\section*{Pinch-off at a low-barrier patch: the point-dipole assumption}

\subsection*{Model and conventions}

A metal fills $z<0$. An n-type semiconductor with donor density $N$ and absolute permittivity $\varepsilon$ fills $z>0$. The barrier height is $\phi_0$, except on a disc of radius $R_0$, where it is $\phi_0-D$. Barriers are in volts and $q>0$ is the elementary charge. $U(\rho,z)$ is the conduction-band edge above the metal Fermi level, divided by $q$, at distance $\rho$ from the axis of the disc. A forward bias $V$ leaves the band bending $V_{bb}=V_{bi}-V$, with $V_{bi}$ the built-in voltage. Take $0<D<V_{bb}$.

Premises:
\begin{enumerate}
\item Depletion approximation. Far from the patch the depletion width and the interface field are
\begin{equation}
W=\sqrt{\frac{2\varepsilon V_{bb}}{qN}},\qquad
E=\frac{2V_{bb}}{W}=\sqrt{\frac{2qNV_{bb}}{\varepsilon}} .
\label{eq:WE}
\end{equation}
\item Distant depletion edge, $R_0,z\ll W$. The lowering $\psi$ of the band edge by the patch obeys Laplace's equation in the whole half-space. On $z=0$ it equals $D$ inside the disc and zero outside.
\item Thermionic emission, without tunnelling or image force. The effective barrier $\phi_{\mathrm{eff}}$ is the maximum of $U$ along the axis.
\item Uniform background field: the term in $z^2$ of the unperturbed band edge is dropped.
\item Point dipole: the radius of the disc is neglected against the depth of that maximum.
\end{enumerate}
Premise 5 is the one under examination.

\subsection*{Where the assumption enters}

Superpose the unperturbed band edge and the patch:
\begin{equation}
U(\rho,z)=\phi_0-Ez+V_{bb}\frac{z^2}{W^2}-\psi(\rho,z).
\label{eq:U}
\end{equation}
The Poisson kernel of the half-space, summed over rings of radius $r$, gives on the axis
\begin{equation}
\psi(0,z)=D\int_0^{R_0}\frac{z\,r\,dr}{(z^2+r^2)^{3/2}}
=D\left(1-\frac{z}{\sqrt{z^2+R_0^2}}\right).
\label{eq:psi}
\end{equation}
Write $\phi_{\mathrm{eff}}=\phi_0-\delta$. With premise 4 the barrier lowering is
\begin{equation}
\delta=\min_{z\ge0}\,\bigl[Ez+\psi(0,z)\bigr].
\label{eq:min}
\end{equation}

Premise 5 enters in the integrand of \eqref{eq:psi}: it replaces $z^2+r^2$ by $z^2$. Then $\psi=DR_0^2/(2z^2)$, the potential of a point dipole. The bracket in \eqref{eq:min} is stationary where $E=DR_0^2/z^3$, so depth and lowering are
\begin{equation}
z_0=\left(\frac{DR_0^2}{E}\right)^{1/3},\qquad
\delta_0=\frac32Ez_0=\frac32\,(DR_0^2E^2)^{1/3}.
\label{eq:z0}
\end{equation}
Insert $E$ from \eqref{eq:WE} to obtain the pinch-off barrier
\begin{equation}
\phi_{\mathrm{eff}}\simeq\phi_0-\delta_0
=\phi_0-3\left(\frac{DR_0^2}{4}\right)^{1/3}
\left(\frac{qNV_{bb}}{\varepsilon}\right)^{1/3}.
\label{eq:result}
\end{equation}

Consistency with premise 5 requires $R_0^2\ll z_0^2$. Define
\begin{equation}
s=\frac{R_0}{z_0}=\left(\frac{R_0}{R_c}\right)^{1/3},\qquad
R_c=\frac{D}{E}=\frac{D}{2V_{bb}}\,W .
\label{eq:s}
\end{equation}
Then $Ez_0=Ds^2$ and $\delta_0=\tfrac32Ds^2$. The radius has to be small against $R_c$, which is less than $W/2$. The expansion parameter $s^2$ falls as $R_0^{2/3}$: an eightfold smaller radius reduces it fourfold.

\subsection*{First correction}

Expand \eqref{eq:psi} for $z>R_0$:
\begin{equation}
\psi(0,z)=\frac{DR_0^2}{2z^2}-\frac{3DR_0^4}{8z^4}+\dots
\label{eq:multipole}
\end{equation}
The bracket in \eqref{eq:min} is stationary at $z_0$, so the shift of the minimum does not contribute at first order. Evaluate the new term at $z_0$:
\begin{equation}
\phi_{\mathrm{eff}}=\phi_0-\delta_0+\delta_1+O(Ds^6),\qquad
\delta_1=\frac38Ds^4=\frac{\delta_0^2}{6D}.
\label{eq:first}
\end{equation}
Consequences:
\begin{itemize}
\item The correction raises the barrier. The outer rings of the disc lie farther from a point on the axis than the centre does, so the point dipole overstates $\psi$.
\item Its relative size is $\delta_1/\delta_0=s^2/4$.
\item In \eqref{eq:result} the patch enters through the single combination $DR_0^2$. The correction separates the two parameters: at fixed $DR_0^2$, a wider and shallower patch has the higher barrier.
\end{itemize}

\subsection*{Closed form and a bound on the remainder}

Keep \eqref{eq:psi} unexpanded. Stationarity now reads $E=DR_0^2/(z^2+R_0^2)^{3/2}$, that is $z^2+R_0^2=z_0^2$. For $s<1$ the depth and the lowering are
\begin{equation}
z_s=z_0\sqrt{1-s^2},\qquad
\delta=Ez_s+D\left(1-\frac{z_s}{z_0}\right)
=D\left[1-(1-s^2)^{3/2}\right].
\label{eq:closed}
\end{equation}
On the axis Laplace's equation gives $\psi_{\rho\rho}=-\psi_{zz}/2$, with subscripts for derivatives. At $z_s$, therefore,
\begin{equation}
U_{zz}=-\frac{3Ez_s}{z_0^2}<0,\qquad
U_{\rho\rho}=\frac{3Ez_s}{2z_0^2}>0 .
\label{eq:saddle}
\end{equation}
The point is a saddle: a maximum along the axis and a minimum across it.

At $R_0=R_c$ the saddle reaches the interface and $\delta=D$. For larger patches $U$ falls along the whole axis, pinch-off is absent, and $\phi_{\mathrm{eff}}=\phi_0-D$. Equation \eqref{eq:result} misses this saturation. For $s^2>2/3$ it gives $\delta_0>D$, a barrier below that of the patch itself.

The binomial series of \eqref{eq:closed} gives the whole error of premise 5:
\begin{equation}
\delta_0-\delta=Ds^4\left(\frac38+\frac{s^2}{16}+\dots\right).
\label{eq:series}
\end{equation}
Its first term reproduces \eqref{eq:first}. In the series of $(1-s^2)^{3/2}$ the coefficients of $s^{2k+2}$ and $s^{2k}$ have the ratio $(k-\tfrac32)/(k+1)$, positive for $k\ge2$. The bracket in \eqref{eq:series} thus rises with $s$, from $3/8$ at $s=0$ to $1/2$ at $s=1$. Hence
\begin{equation}
\delta_1\le\delta_0-\delta\le\frac43\,\delta_1,\qquad 0\le s\le1 .
\label{eq:bound}
\end{equation}
The first correction removes at least three quarters of the error throughout the pinch-off range.

\subsection*{Ideality factor}

Write the patch current at temperature $T$ as
\begin{equation}
I=I_0\,e^{-q\phi_{\mathrm{eff}}/k_BT}\left(e^{qV/k_BT}-1\right).
\end{equation}
Hold $I_0$ independent of bias, so that the ideality factor $n$ measures the bias dependence of the barrier:
\begin{equation}
\frac1n\equiv\frac{k_BT}{q}\frac{d}{dV}\ln\frac{I}{1-e^{-qV/k_BT}}
=1-\frac{d\delta}{dV_{bb}} .
\end{equation}
By stationarity of \eqref{eq:min}, $d\delta/dE=z_s$. By \eqref{eq:WE}, $dE/dV_{bb}=1/W$. So
\begin{equation}
1-\frac1n=\frac{z_s}{W}=\frac{\delta_0}{3V_{bb}}\sqrt{1-s^2}.
\label{eq:n}
\end{equation}
For $s<1$ one has $0<z_s<W$, so $n>1$. At $s=1$, $n$ returns to one. The point-dipole value $n_0$ follows on replacing the square root by one. The first relative correction to $1-1/n$ is $-s^2/2$, twice that to the lowering.

\subsection*{Size for partly reacted Pd on n-type Ge}

Model the partly reacted contact as a uniform barrier containing one disc whose different state of reaction gives it a lower barrier. The relative permittivity of Ge is $16.2$ (compiled value, Ioffe Institute). Assumed parameters: $N=3 \times 10^{16}\,\mathrm{cm^{-3}}$, $\phi_0=0.45$~V, $V_{bi}=0.30$~V, $D=0.15$~V and $R_0=10$~nm. Take $V=0$ and $T=300$~K. The results below belong to this model.

The scales are $W=134$~nm, $E=44.8$~kV/cm and $R_c=33.5$~nm. Although $R_0/W=0.075$, the expansion parameter is $s^2=0.447$.
\begin{itemize}
\item Point dipole: $z_0=15.0$~nm, $\delta_0=100.6$~mV and $\phi_{\mathrm{eff}}=0.349$~V.
\item First correction: $\delta_1=11.2$~mV, or $11$\,\% of $\delta_0$.
\item Closed form: $z_s=11.1$~nm, $\delta=88.3$~mV and $\phi_{\mathrm{eff}}=0.362$~V. Of the error of $12.3$~mV, $\delta_1$ accounts for $92$\,\%.
\item The point dipole overstates the Boltzmann factor of the patch by the factor $e^{q(\delta_0-\delta)/k_BT}=1.61$.
\item The ideality factor falls from $n_0=1.126$ to $n=1.091$.
\end{itemize}

For a range of assumed radii, with the other parameters unchanged:
\begin{center}
\begin{tabular}{ccccccc}
\hline
$R_0$ (nm) & $s^2$ & $\delta_0$ (mV) & $\delta_1$ (mV) & $\delta_0-\delta$ (mV) & $n_0$ & $n$\\
\hline
2 & 0.153 & 34.4 & 1.3 & 1.4 & 1.040 & 1.036\\
5 & 0.282 & 63.4 & 4.5 & 4.7 & 1.076 & 1.063\\
10 & 0.447 & 100.6 & 11.2 & 12.3 & 1.126 & 1.091\\
20 & 0.710 & 159.7 & 28.3 & 33.1 & 1.216 & 1.106\\
\hline
\end{tabular}
\end{center}
In the last row $\delta_0$ exceeds $D$. Keeping $\delta_1$ below a twentieth of $\delta_0$ requires $s^2<1/5$, that is $R_0<3.0$~nm.

The point-dipole lowering $\delta_0$ lies above the closed form at every radius and grows past $D$, whereas the closed form saturates at $D$ when $R_0$ reaches $R_c=33.5$~nm. The figure plots both against $R_0$ for the model contact, with $D=150$~mV and the uniform field $E=44.8$~kV/cm held fixed. The corrected lowering $\delta_0-\delta_1$ follows the closed form closely at small radii, but it too misses the saturation and exceeds $D$ by $19$~mV at $R_c$.

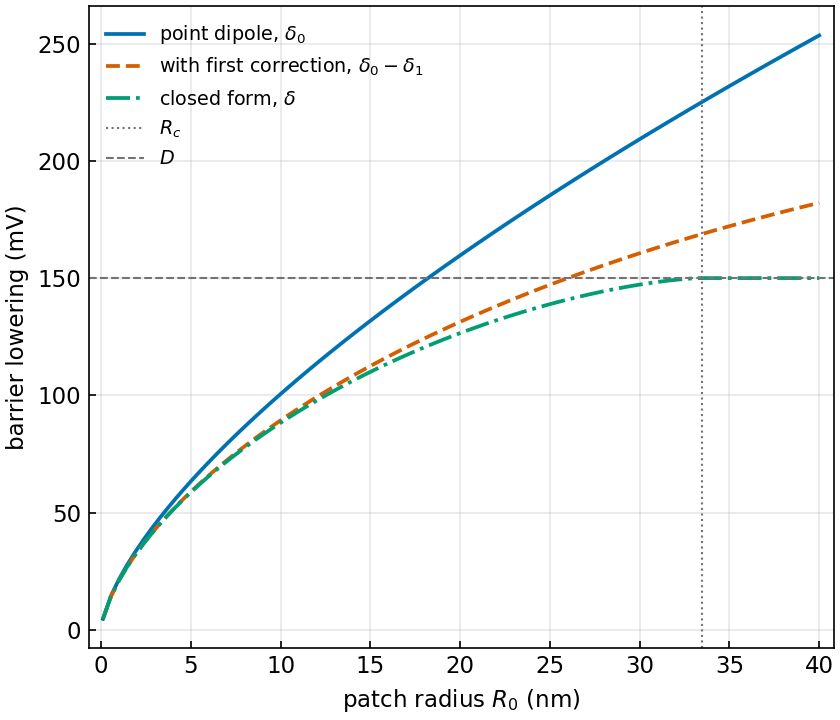

\subsection*{Comparison with the uniform-field premise}

Restore the term $V_{bb}z^2/W^2$ of \eqref{eq:U}. To first order it raises the barrier by its value at the saddle. For $s\ll1$, with $z_0/W=Ds^2/(2V_{bb})$, this is
\begin{equation}
V_{bb}\frac{z_0^2}{W^2}=\frac{D^2s^4}{4V_{bb}}=\frac{2D}{3V_{bb}}\,\delta_1 .
\end{equation}
The two corrections are of the same order in $s$. Since $D<V_{bb}$, the finite radius gives the larger one. With premises 4 and 5 both dropped, through order $s^4$,
\begin{equation}
\phi_{\mathrm{eff}}=\phi_0-\delta_0+\frac{\delta_0^2}{6D}\left(1+\frac{2D}{3V_{bb}}\right).
\end{equation}
For the model contact with $R_0=10$~nm, numerical maximisation of \eqref{eq:U} with \eqref{eq:psi} gives a lowering of $86.1$~mV. Dropping premise 5 raises the barrier by $12.3$~mV, and dropping premise 4 as well adds $2.2$~mV.